# Composition law for Euler–Rodrigues parameters and Gibbs vectors

Let a rotation $R_1$ by the angle $w_1$ about the unit vector $\mathbf n_1$ be followed by a rotation $R_2$ by the angle $w_2$ about the unit vector $\mathbf n_2$. The product $R=R_2R_1$ is again a rotation, by an angle $w$ about a unit vector $\mathbf n$. With $c_k=\cos(w_k/2)$ and $s_k=\sin(w_k/2)$, its angle and axis follow from

$$\cos\frac w2=c_2c_1-s_2s_1\,\mathbf n_2\cdot\mathbf n_1,$$

$$\sin\frac w2\;\mathbf n=c_2s_1\,\mathbf n_1+c_1s_2\,\mathbf n_2+s_2s_1\,\mathbf n_2\times\mathbf n_1 .$$

If none of the three rotations is a half turn, the Gibbs vectors $\mathbf g=\mathbf n\tan(w/2)$ obey

$$\mathbf g=\frac{\mathbf g_1+\mathbf g_2+\mathbf g_2\times\mathbf g_1}{1-\mathbf g_1\cdot\mathbf g_2}.$$

Both laws are obtained below by representing each rotation as a $2\times2$ matrix, multiplying two such matrices and reading off the coefficients.

## 1. Premises and conventions

1. **Space.** Vectors belong to three-dimensional Euclidean space with a fixed right-handed orthonormal basis $\mathbf e_x,\mathbf e_y,\mathbf e_z$. Matrices act on columns of components. Every rotation axis passes through the origin.
2. **Rotations are active.** A rotation moves the vectors and leaves the basis in place. A positive angle is counterclockwise for an observer who looks from the tip of $\mathbf n$ towards the origin.
3. **Angles.** An angle may be any real number and is in radians unless it carries a degree sign. A half turn is a rotation by an odd multiple of $\pi$.
4. **Order.** In $R_2R_1$ the right-hand factor acts first. Both axes are specified in the fixed basis, so the first rotation does not carry the second axis along.
5. **Notation.** $I_2$ and $I_3$ are the unit matrices in two and three dimensions, $\mathsf T$ marks the transpose, an asterisk the complex conjugate and a dagger the Hermitian conjugate.

We use two identities of vector algebra,

$$\mathbf u\times(\mathbf u\times\mathbf v)=\mathbf u\,(\mathbf u\cdot\mathbf v)-|\mathbf u|^2\mathbf v,\qquad |\mathbf u\times\mathbf v|^2=|\mathbf u|^2|\mathbf v|^2-(\mathbf u\cdot\mathbf v)^2, \tag{1}$$

and the Pauli matrices

$$\sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad \sigma_y=\begin{pmatrix}0&-i\\i&0\end{pmatrix},\qquad \sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

They are Hermitian and traceless. Direct multiplication shows that each squares to $I_2$ and that $\sigma_x\sigma_y=-\sigma_y\sigma_x=i\sigma_z$, with the same relation for cyclic permutations of the indexes. Write $\boldsymbol\sigma\cdot\mathbf u=u_x\sigma_x+u_y\sigma_y+u_z\sigma_z$. In a product of two such sums, the three terms with equal indexes give the scalar product and the six with unequal indexes give the vector product:

$$(\boldsymbol\sigma\cdot\mathbf u)(\boldsymbol\sigma\cdot\mathbf v)=(\mathbf u\cdot\mathbf v)\,I_2+i\,\boldsymbol\sigma\cdot(\mathbf u\times\mathbf v). \tag{2}$$

## 2. The parameters of a single rotation

### The rotation formula

Split a vector $\mathbf v$ into the part $\mathbf v_\parallel=\mathbf n(\mathbf n\cdot\mathbf v)$ along the axis and the remainder $\mathbf v_\perp=\mathbf v-\mathbf v_\parallel$. The rotation leaves $\mathbf v_\parallel$ unchanged. The vector $\mathbf n\times\mathbf v=\mathbf n\times\mathbf v_\perp$ is as long as $\mathbf v_\perp$, lies in the plane normal to the axis, and by premise 2 is a quarter turn ahead of $\mathbf v_\perp$. A rotation by $w$ therefore sends $\mathbf v_\perp$ to $\mathbf v_\perp\cos w+(\mathbf n\times\mathbf v)\sin w$. Adding the two parts gives

$$R\mathbf v=\mathbf v\cos w+(\mathbf n\times\mathbf v)\sin w+\mathbf n(\mathbf n\cdot\mathbf v)(1-\cos w). \tag{3}$$

### Passing to half angles

The **Euler–Rodrigues parameters** are the four real numbers $q=(a,\mathbf b)$ defined by

$$a=\cos\frac w2,\qquad \mathbf b=\mathbf n\sin\frac w2,\qquad\text{so that}\qquad a^2+|\mathbf b|^2=1. \tag{4}$$

The double-angle formulas give $\cos w=a^2-|\mathbf b|^2$, $\mathbf n\sin w=2a\mathbf b$ and $1-\cos w=2\sin^2(w/2)$. With these, (3) becomes a quadratic expression in the parameters:

$$R(q)\,\mathbf v=(a^2-|\mathbf b|^2)\,\mathbf v+2a\,\mathbf b\times\mathbf v+2\,\mathbf b\,(\mathbf b\cdot\mathbf v). \tag{5}$$

Conversely, every quadruple of unit norm has the form (4). For $\mathbf b\neq\mathbf 0$ take

$$w=2\arccos a,\qquad \mathbf n=\frac{\mathbf b}{|\mathbf b|}. \tag{6}$$

This $w$ lies between $0$ and $2\pi$, so $\sin(w/2)$ is positive and equals $|\mathbf b|$. For $\mathbf b=\mathbf 0$ we have $a=\pm1$, equation (5) gives the identity, and the axis is arbitrary.

### A rotation fixes its parameters up to a common sign

Since (5) is quadratic, $R(-q)=R(q)$. To see that no further ambiguity exists, note that the term $2a\,\mathbf b\times\mathbf v$ is the antisymmetric part of the map and that the other two terms are its symmetric part. Using the unit norm, we find

$$\operatorname{tr}R=4a^2-1,\qquad (R-R^{\mathsf T})\,\mathbf v=4a\,\mathbf b\times\mathbf v,\qquad \tfrac12(R+R^{\mathsf T})=(2a^2-1)I_3+2\,\mathbf b\mathbf b^{\mathsf T}.$$

The first relation fixes $a^2$, the second the products $ab_j$, and the third the products $b_jb_k$. Thus $R$ determines the $4\times4$ matrix $qq^{\mathsf T}$, which is the projector onto the line through $q$. That line contains two unit vectors, $q$ and $-q$. Hence

$$R(q')=R(q)\iff q'=\pm q. \tag{7}$$

## 3. Rotations as matrices of SU(2)

### The matrix of a rotation

By (2), $(\boldsymbol\sigma\cdot\mathbf n)^2=I_2$ for a unit vector $\mathbf n$. In the power series of $\exp(-iw\,\boldsymbol\sigma\cdot\mathbf n/2)$ the even terms therefore sum to $I_2\cos(w/2)$ and the odd terms to $-i\,\boldsymbol\sigma\cdot\mathbf n\sin(w/2)$. We define

$$U(q)=\exp\!\Big(-\frac{iw}{2}\,\boldsymbol\sigma\cdot\mathbf n\Big)=aI_2-i\,\boldsymbol\sigma\cdot\mathbf b=\begin{pmatrix}a-ib_z&-b_y-ib_x\\ b_y-ib_x&a+ib_z\end{pmatrix}. \tag{8}$$

Its Hermitian conjugate is $U^\dagger=aI_2+i\,\boldsymbol\sigma\cdot\mathbf b$. Equation (2) gives $UU^\dagger=(a^2+|\mathbf b|^2)I_2=I_2$, and the explicit matrix gives $\det U=a^2+|\mathbf b|^2=1$. So $U$ belongs to SU(2), the group of unitary $2\times2$ matrices with unit determinant.

Every member of SU(2) arises in this way. For a matrix of unit determinant, the condition $U^{-1}=U^\dagger$ requires $U_{22}=U_{11}^*$ and $U_{12}=-U_{21}^*$, and the determinant then reads $|U_{11}|^2+|U_{21}|^2=1$. This is the form (8) with a quadruple of unit norm.

Because $\operatorname{tr}\sigma_j=0$ and $\operatorname{tr}(\sigma_j\sigma_k)=2\delta_{jk}$, the parameters are recovered from the matrix as

$$a=\tfrac12\operatorname{tr}U,\qquad b_j=\tfrac i2\operatorname{tr}(\sigma_jU). \tag{9}$$

The same traces show that $I_2,\sigma_x,\sigma_y,\sigma_z$ are linearly independent, so we may compare their coefficients on the two sides of an equation.

### How the matrix acts on vectors

Represent a vector $\mathbf v$ by the matrix $\boldsymbol\sigma\cdot\mathbf v$ and conjugate it with $U$. Multiplying out gives

$$U(\boldsymbol\sigma\cdot\mathbf v)U^\dagger=a^2\,\boldsymbol\sigma\cdot\mathbf v-ia\,[\boldsymbol\sigma\cdot\mathbf b,\boldsymbol\sigma\cdot\mathbf v]+(\boldsymbol\sigma\cdot\mathbf b)(\boldsymbol\sigma\cdot\mathbf v)(\boldsymbol\sigma\cdot\mathbf b).$$

By (2) the commutator is $2i\,\boldsymbol\sigma\cdot(\mathbf b\times\mathbf v)$, so the middle term equals $2a\,\boldsymbol\sigma\cdot(\mathbf b\times\mathbf v)$. For the last term, add (2) to the same equation with its vectors exchanged, which gives

$$(\boldsymbol\sigma\cdot\mathbf b)(\boldsymbol\sigma\cdot\mathbf v)=2(\mathbf b\cdot\mathbf v)I_2-(\boldsymbol\sigma\cdot\mathbf v)(\boldsymbol\sigma\cdot\mathbf b).$$

Multiplication from the right by $\boldsymbol\sigma\cdot\mathbf b$ turns the right-hand side into $2(\mathbf b\cdot\mathbf v)\,\boldsymbol\sigma\cdot\mathbf b-|\mathbf b|^2\,\boldsymbol\sigma\cdot\mathbf v$. Collecting the three terms, we obtain

$$U(\boldsymbol\sigma\cdot\mathbf v)U^\dagger=\boldsymbol\sigma\cdot\big[(a^2-|\mathbf b|^2)\mathbf v+2a\,\mathbf b\times\mathbf v+2\,\mathbf b(\mathbf b\cdot\mathbf v)\big].$$

The square bracket is the right-hand side of (5). Therefore

$$U(q)\,(\boldsymbol\sigma\cdot\mathbf v)\,U(q)^\dagger=\boldsymbol\sigma\cdot\big(R(q)\,\mathbf v\big). \tag{10}$$

## 4. Composition of Euler–Rodrigues parameters

**Step 1: the matrix product represents the combined rotation.** Write $U_k=U(q_k)$ and $R_k=R(q_k)$. Applying (10) first with $U_1$ and then with $U_2$ gives

$$(U_2U_1)(\boldsymbol\sigma\cdot\mathbf v)(U_2U_1)^\dagger=U_2\,\big(\boldsymbol\sigma\cdot(R_1\mathbf v)\big)\,U_2^\dagger=\boldsymbol\sigma\cdot(R_2R_1\mathbf v). \tag{11}$$

The $2\times2$ matrices thus multiply in the same order as the rotations.

**Step 2: multiply the matrices.** From (8), with $(-i)^2=-1$,

$$U_2U_1=a_2a_1I_2-i\,\boldsymbol\sigma\cdot(a_2\mathbf b_1+a_1\mathbf b_2)-(\boldsymbol\sigma\cdot\mathbf b_2)(\boldsymbol\sigma\cdot\mathbf b_1).$$

By (2) the last term, with its minus sign, is $-(\mathbf b_2\cdot\mathbf b_1)I_2-i\,\boldsymbol\sigma\cdot(\mathbf b_2\times\mathbf b_1)$. The product therefore has the form $aI_2-i\,\boldsymbol\sigma\cdot\mathbf b$ with the real coefficients

$$\boxed{\;a=a_2a_1-\mathbf b_2\cdot\mathbf b_1,\qquad \mathbf b=a_2\mathbf b_1+a_1\mathbf b_2+\mathbf b_2\times\mathbf b_1\;} \tag{12}$$

**Step 3: check the norm.** The vector product is perpendicular to $\mathbf b_1$ and to $\mathbf b_2$, so it contributes no mixed terms to $|\mathbf b|^2$. With the second identity in (1),

$$a^2=a_1^2a_2^2-2a_1a_2\,\mathbf b_1\cdot\mathbf b_2+(\mathbf b_1\cdot\mathbf b_2)^2,$$

$$|\mathbf b|^2=a_2^2|\mathbf b_1|^2+a_1^2|\mathbf b_2|^2+2a_1a_2\,\mathbf b_1\cdot\mathbf b_2+|\mathbf b_1|^2|\mathbf b_2|^2-(\mathbf b_1\cdot\mathbf b_2)^2.$$

In the sum, all terms containing $\mathbf b_1\cdot\mathbf b_2$ cancel, and the rest factorises:

$$a^2+|\mathbf b|^2=(a_1^2+|\mathbf b_1|^2)(a_2^2+|\mathbf b_2|^2)=1.$$

So $q=(a,\mathbf b)$ is a valid set of Euler–Rodrigues parameters, and $U_2U_1=U(q)$.

**Step 4: identify the rotation.** The left-hand sides of (10) and (11) are now the same matrix. Comparing the coefficients of the Pauli matrices on the right gives $R(q)\mathbf v=R_2R_1\mathbf v$ for every $\mathbf v$, that is, $R(q)=R_2R_1$. Inserting $a_k=c_k$ and $\mathbf b_k=s_k\mathbf n_k$ into (12) yields

$$\boxed{\begin{aligned}\cos\frac w2&=c_2c_1-s_2s_1\,\mathbf n_2\cdot\mathbf n_1,\\ \sin\frac w2\;\mathbf n&=c_2s_1\,\mathbf n_1+c_1s_2\,\mathbf n_2+s_2s_1\,\mathbf n_2\times\mathbf n_1.\end{aligned}} \tag{13}$$

No step involved a division, so (12) and (13) hold for all angles and axes under the premises of section 1.

By (7), the rotation $R_2R_1$ also has the parameters $-q$. Equation (12) selects the sign that belongs to the matrix $U_2U_1$. If $a$ is negative and $\mathbf b\neq\mathbf 0$, then (6) returns an angle above $\pi$, and $-q$ describes the same rotation as a turn by $2\pi-w$ about $-\mathbf n$.

By Euler's rotation theorem, every real orthogonal $3\times3$ matrix of unit determinant is a rotation about some axis. Equations (7) and (11) then show that $U\mapsto R$ maps SU(2) onto the group SO(3) of these matrices, preserves products, and sends the two matrices $\pm U$ to each rotation.

## 5. Composition of Gibbs vectors

### Definition

The parameter $a$ vanishes for a half turn and for no other rotation. When $a\neq0$ we define the **Gibbs vector**

$$\mathbf g=\frac{\mathbf b}{a}=\mathbf n\tan\frac w2. \tag{14}$$

It is unchanged by $q\to-q$, so it is a property of the rotation itself. The unit norm gives $a^2=1/(1+|\mathbf g|^2)$, and hence $q=\pm(1,\mathbf g)/\sqrt{1+|\mathbf g|^2}$. By (7), real three-component vectors therefore correspond one to one to the rotations that are not half turns.

The first identity in (1) and the unit norm bring (5) into the form $R\mathbf v=\mathbf v+2a\,\mathbf b\times\mathbf v+2\,\mathbf b\times(\mathbf b\times\mathbf v)$. Substituting $\mathbf b=a\mathbf g$ gives the rotation in terms of its Gibbs vector:

$$R\mathbf v=\mathbf v+\frac{2}{1+|\mathbf g|^2}\big[\mathbf g\times\mathbf v+\mathbf g\times(\mathbf g\times\mathbf v)\big]. \tag{15}$$

### The law

Suppose that neither factor is a half turn, so that $a_1a_2\neq0$ and $\mathbf b_k=a_k\mathbf g_k$. Every term of (12) then contains the factor $a_1a_2$:

$$a=a_1a_2\,(1-\mathbf g_1\cdot\mathbf g_2),\qquad \mathbf b=a_1a_2\,(\mathbf g_1+\mathbf g_2+\mathbf g_2\times\mathbf g_1). \tag{16}$$

If also $\mathbf g_1\cdot\mathbf g_2\neq1$, we may divide the second equation by the first. The common factor cancels, together with the sign ambiguities of $q_1$ and $q_2$:

$$\boxed{\;\mathbf g=\frac{\mathbf g_1+\mathbf g_2+\mathbf g_2\times\mathbf g_1}{1-\mathbf g_1\cdot\mathbf g_2}\;} \tag{17}$$

### The excluded cases

If $\mathbf g_1\cdot\mathbf g_2=1$, equation (16) gives $a=0$, so the product is a half turn. Then $|\mathbf b|=1$, which means that the numerator of (17) is nonzero and points along the axis of that half turn. If one of the factors is itself a half turn, its Gibbs vector is undefined and the product is found from (12).

## 6. Consequences

**Common axis.** For $\mathbf n_1=\mathbf n_2$ the vector product vanishes. The right-hand sides of (13) become $\cos[(w_1+w_2)/2]$ and $\mathbf n_1\sin[(w_1+w_2)/2]$, so the angles add, and (17) reduces to the addition theorem for the tangent. Setting $w_2=-w_1$ shows that the inverse of a rotation has the parameters $(a,-\mathbf b)$ and the Gibbs vector $-\mathbf g$.

**Reversed order.** Let $(a',\mathbf b')$ be the parameters of $U_1U_2$. Exchanging the indexes in (12) gives

$$a'=a,\qquad \mathbf b'=a_2\mathbf b_1+a_1\mathbf b_2-\mathbf b_2\times\mathbf b_1. \tag{18}$$

Both orders thus give the same angle. Since $U_1U_2=U_1(U_2U_1)U_1^\dagger$, equation (10) relates their axes by $\mathbf b'=R_1\mathbf b$.

**Commuting rotations.** By (7), $R_1R_2=R_2R_1$ is equivalent to $q'=\pm q$. The upper sign requires $\mathbf b_2\times\mathbf b_1=\mathbf 0$: the axes lie on one line, or one factor is the identity. The lower sign requires $a=0$ and $a_2\mathbf b_1+a_1\mathbf b_2=\mathbf 0$. Then $\mathbf b=\mathbf b_2\times\mathbf b_1$ must have unit length, which forces $\mathbf b_1$ and $\mathbf b_2$ to be perpendicular unit vectors. This second case consists of two half turns about perpendicular axes. Their rotation matrices commute, while their SU(2) matrices anticommute.

**Two half turns.** For $w_1=w_2=\pi$, equation (12) gives $q=(-\mathbf n_1\cdot\mathbf n_2,\,-\mathbf n_1\times\mathbf n_2)$. If the axes enclose an angle $\chi$ with $0<\chi<\pi$, and $\mathbf m$ is the unit vector along $\mathbf n_1\times\mathbf n_2$, this is $q=-(\cos\chi,\mathbf m\sin\chi)$. The product is a rotation by $2\chi$ about $\mathbf m$.

**An axis carried along.** Suppose, in place of premise 4, that the second rotation is made about the moved axis $R_1\mathbf n_2$. By (8) and (10) its matrix is $U_1U_2U_1^\dagger$, and the complete operation is $U_1U_2U_1^\dagger U_1=U_1U_2$. The result is then (18), with the opposite sign of the vector product.

## 7. Illustration: a 90° x pulse followed by a 90° y pulse on ¹³C in CO₂

### The model

We model the ¹³C nucleus in a molecule of the process gas CO₂ as a single spin 1/2, assumed to have no couplings to other degrees of freedom and no relaxation. All results below belong to this model. With gyromagnetic ratio $\gamma$, the Hamiltonian in a magnetic field $\mathbf B$ is $H_{\rm lab}=-\tfrac12\hbar\gamma\,\boldsymbol\sigma\cdot\mathbf B$. The field has a static part along $z$ and a circularly polarised transverse part, which we specify by

$$-\gamma\mathbf B=\big(\omega_N\cos(\omega_rt+\varphi),\ \omega_N\sin(\omega_rt+\varphi),\ \omega_L\big).$$

Here $\omega_L$ is the signed Larmor frequency, $\omega_r$ the signed frequency of the transverse field, and $\omega_N>0$ the nutation frequency, all three being angular frequencies. This definition absorbs the size and sign of $\gamma$. An x pulse has the phase $\varphi=0$ and a y pulse has $\varphi=\pi/2$.

Pass to the rotating frame by writing $\psi_{\rm lab}=V\psi$ with $V=\exp(-i\omega_rt\,\sigma_z/2)$. The Schrödinger equation for $\psi$ has the Hamiltonian $H=V^\dagger H_{\rm lab}V-i\hbar V^\dagger\,dV/dt$. By (10), the first term turns the field back by the angle $\omega_rt$ about $z$. The second term equals $-\tfrac12\hbar\omega_r\sigma_z$. With the offset $\Delta=\omega_L-\omega_r$,

$$H=\frac\hbar2\,\boldsymbol\sigma\cdot(\omega_N\cos\varphi,\ \omega_N\sin\varphi,\ \Delta).$$

From here on, the axes of the rotating frame serve as the fixed basis of premise 1.

During a rectangular pulse of length $\tau$ this Hamiltonian is constant, so the propagator $\exp(-iH\tau/\hbar)$ has the form (8). Define $\Omega=\sqrt{\omega_N^2+\Delta^2}$ and a tilt angle $\theta$ by $\sin\theta=\omega_N/\Omega$ and $\cos\theta=\Delta/\Omega$. Two pulses of equal length and amplitude, applied with no gap between them, then have

$$w_1=w_2=\Omega\tau,\qquad \mathbf n_1=(\sin\theta,\,0,\,\cos\theta),\qquad \mathbf n_2=(0,\,\sin\theta,\,\cos\theta).$$

The state of the spin is the density matrix $\rho=\tfrac12(I_2+\boldsymbol\sigma\cdot\mathbf p)$, with polarisation $\mathbf p=\langle\boldsymbol\sigma\rangle$. It evolves into $U\rho U^\dagger$, so by (10) the polarisation evolves into $R\mathbf p$. We start from $\mathbf p=\mathbf e_z$.

### The combined rotation

The two products needed in (13) are

$$\mathbf n_2\cdot\mathbf n_1=\cos^2\theta,\qquad \mathbf n_2\times\mathbf n_1=(\sin\theta\cos\theta,\ \sin\theta\cos\theta,\ -\sin^2\theta).$$

With $c=\cos(\Omega\tau/2)$ and $s=\sin(\Omega\tau/2)$, the parameters of the pulse pair are

$$a=c^2-s^2\cos^2\theta,\qquad b_x=b_y=s\sin\theta\,(c+s\cos\theta),\qquad b_z=2cs\cos\theta-s^2\sin^2\theta. \tag{19}$$

With $T=\tan(\Omega\tau/2)$ we have $\mathbf g_k=T\mathbf n_k$, and (17) gives

$$g_x=g_y=\frac{T\sin\theta\,(1+T\cos\theta)}{1-T^2\cos^2\theta},\qquad g_z=\frac{2T\cos\theta-T^2\sin^2\theta}{1-T^2\cos^2\theta}. \tag{20}$$

The final polarisation follows from (5) with $\mathbf v=\mathbf e_z$:

$$\mathbf p=\big(2(b_xb_z+ab_y),\ 2(b_yb_z-ab_x),\ 1-2b_x^2-2b_y^2\big). \tag{21}$$

### Numbers

We take an assumed nutation frequency $\omega_N/2\pi$ of 25 kHz. The nominal flip angle $\omega_N\tau$ of 90° then requires a pulse length of 10 µs.

On resonance, $\Delta=0$, the Gibbs vectors of the pulses are $\mathbf g_1=\mathbf e_x$ and $\mathbf g_2=\mathbf e_y$. Their scalar product vanishes and $\mathbf e_y\times\mathbf e_x=-\mathbf e_z$, so (17) gives $\mathbf g=(1,1,-1)$. Hence $\tan(w/2)=\sqrt3$, and the pair is a single rotation by 120° about $(1,1,-1)/\sqrt3$. From (8) and (15),

$$U=\tfrac12\big[I_2-i(\sigma_x+\sigma_y-\sigma_z)\big],\qquad R=\begin{pmatrix}0&1&0\\0&0&-1\\-1&0&0\end{pmatrix}.$$

The last column of $R$ agrees with following the spin pulse by pulse: the x pulse takes $\mathbf e_z$ to $-\mathbf e_y$, and the y pulse leaves that vector in place. In the reversed order, (18) gives the axis $(1,1,1)/\sqrt3$ with the same angle, and the polarisation ends at $+\mathbf e_x$. Three repetitions of the pair add up to an angle of $2\pi$ about one axis, so $R^3=I_3$ while $U^3=-I_2$.

At an assumed offset $\Delta/2\pi$ of 5 kHz, with the same pulse length, the two axes are no longer perpendicular and every term of the composition law contributes. Equations (6) and (19) to (21) give the following values.

| Quantity | On resonance | With the offset |
|---|---|---|
| Angle of each pulse, $\Omega\tau$ | 90° | 91.8° |
| Tilt of each axis from $z$, $\theta$ | 90° | 78.7° |
| $a$ | $1/2$ | 0.465 |
| $b_x=b_y$ | $1/2$ | 0.589 |
| $b_z$ | $-1/2$ | -0.300 |
| Combined angle $w$ | 120° | 124.6° |
| $n_x=n_y$ | $1/\sqrt3$ | 0.665 |
| $n_z$ | $-1/\sqrt3$ | -0.338 |
| $\mathbf g_1\cdot\mathbf g_2$ | $0$ | 0.0409 |
| $g_x=g_y$ | $1$ | 1.268 |
| $g_z$ | $-1$ | -0.645 |
| Final $p_x$ | $0$ | 0.194 |
| Final $p_y$ | $-1$ | -0.901 |
| Final $p_z$ | $0$ | -0.389 |

In both columns each pulse angle is below $\pi$ and $\mathbf g_1\cdot\mathbf g_2<1$, so the conditions of (17) are met, and the Gibbs vector from (20) equals $\mathbf b/a$ from (19). In this model the offset increases the combined angle by 4.6°, moves the combined axis by 15.5°, and leaves the polarisation 22.9° below the transverse plane.

Equations (6) and (19) give the combined angle $w$ at any offset, and the figure follows it with $\omega_N/2\pi$ fixed at 25 kHz and $\tau$ at 10 µs. Over the range shown, $w$ rises from 120° and stays below the sum $2\Omega\tau$ of the two pulse angles, which a common axis would give. At an offset of 20.2 kHz we have $\mathbf g_1\cdot\mathbf g_2=1$ and the pair is a half turn: the Gibbs vector (20) diverges there, while the angle found from the Euler–Rodrigues parameters passes smoothly through $\pi$.

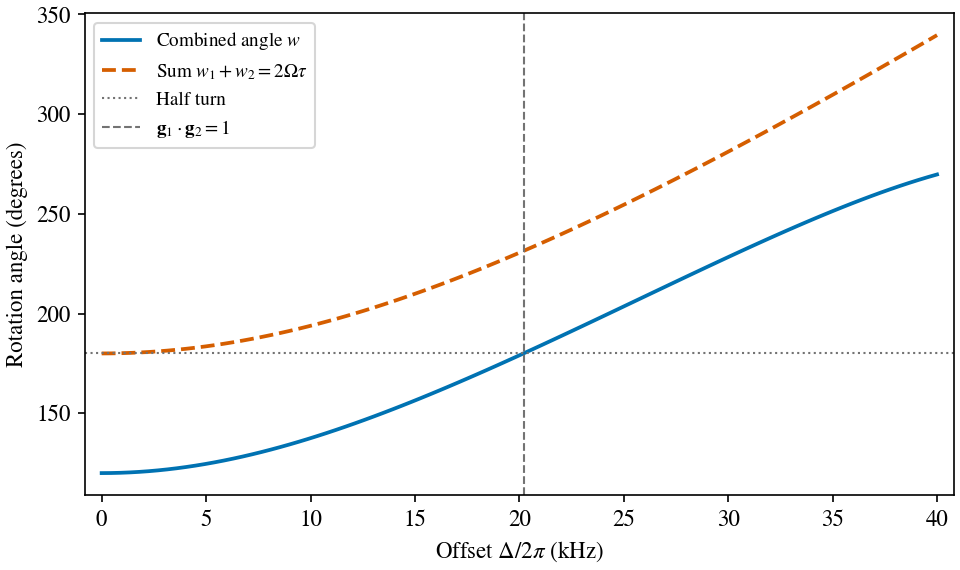

